# Pressure in an embedded grain: when is $2f/R$ enough?

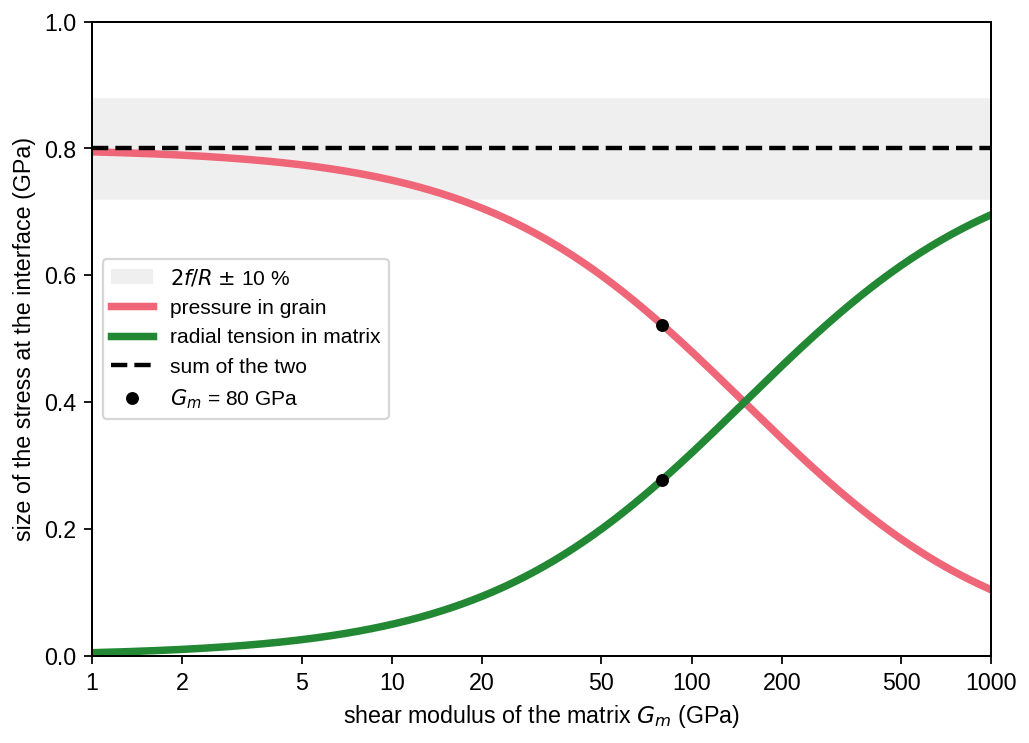

## Exercise

A spherical grain of radius $R = 2.5$ nm is bonded without slip inside a large solid matrix. The interface has a stress $f = 1$ N/m and tries to contract. The matrix was free of stress before the interface began to pull. Both solids are treated as isotropic and linearly elastic, with round model values for the moduli.

If the interface moves inward by a small fraction $e$ of the radius, the grain is under the pressure $3Ke$, and the matrix beside it is under the radial tension $4G_m e$. Here $K$ is the bulk modulus of the grain and $G_m$ the shear modulus of the matrix.

For a free grain, the pressure is simply $2f/R$. Accept this formula as long as the stress it is meant to estimate lies in the grey band.

1. For which matrices does $2f/R$ give the pressure in the grain?
2. Find $K$ from the figure. Then write the limit from part 1 as a condition on $G_m/K$.
3. For which matrices does $2f/R$ give the tension in the matrix instead? Could a real material serve?

## Solution

**1.** Follow the salmon curve from the left until it drops through the lower edge of the band, at 0.72 GPa. This happens between the ticks at 10 and 20 GPa, nearer to 20, at about 17 GPa. Towards softer matrices the curve only gets closer to the dashed line, so the range is

$$0 \le G_m \lesssim 17\ \text{GPa}.$$

The matrix marked by the black dots is almost five times too stiff.

**2.** Where the two curves cross, the stresses are equal, so $3Ke = 4G_m e$. The crossing lies at about $G_m = 150$ GPa, which gives

$$K = \tfrac{4}{3}\times 150\ \text{GPa} = 200\ \text{GPa}.$$

At the lower edge of the band, the grain carries nine tenths of the sum and the matrix one tenth:

$$\frac{4G_m}{3K} = \frac{1}{9}, \qquad \text{so} \qquad \frac{G_m}{K} \le \frac{1}{12}.$$

With $K = 200$ GPa the limit is 16.7 GPa, in agreement with the reading. Neither $f$ nor $R$ appears in the condition. They set the height of the dashed line, while the moduli alone decide how it is shared. Within this model, a larger grain has a lower pressure but the same range.

**3.** Now the green curve has to reach the band, and it is still below it at the right edge of the figure. The shares must be reversed:

$$\frac{4G_m}{3K} = 9, \qquad G_m = \frac{27}{4}K = 1350\ \text{GPa}.$$

The formula would work from there upwards. Diamond, with a shear modulus of roughly 500 GPa, falls far short, so for this grain no ordinary solid will do. The simple formula is useful here only at the soft end, for the pressure in the grain.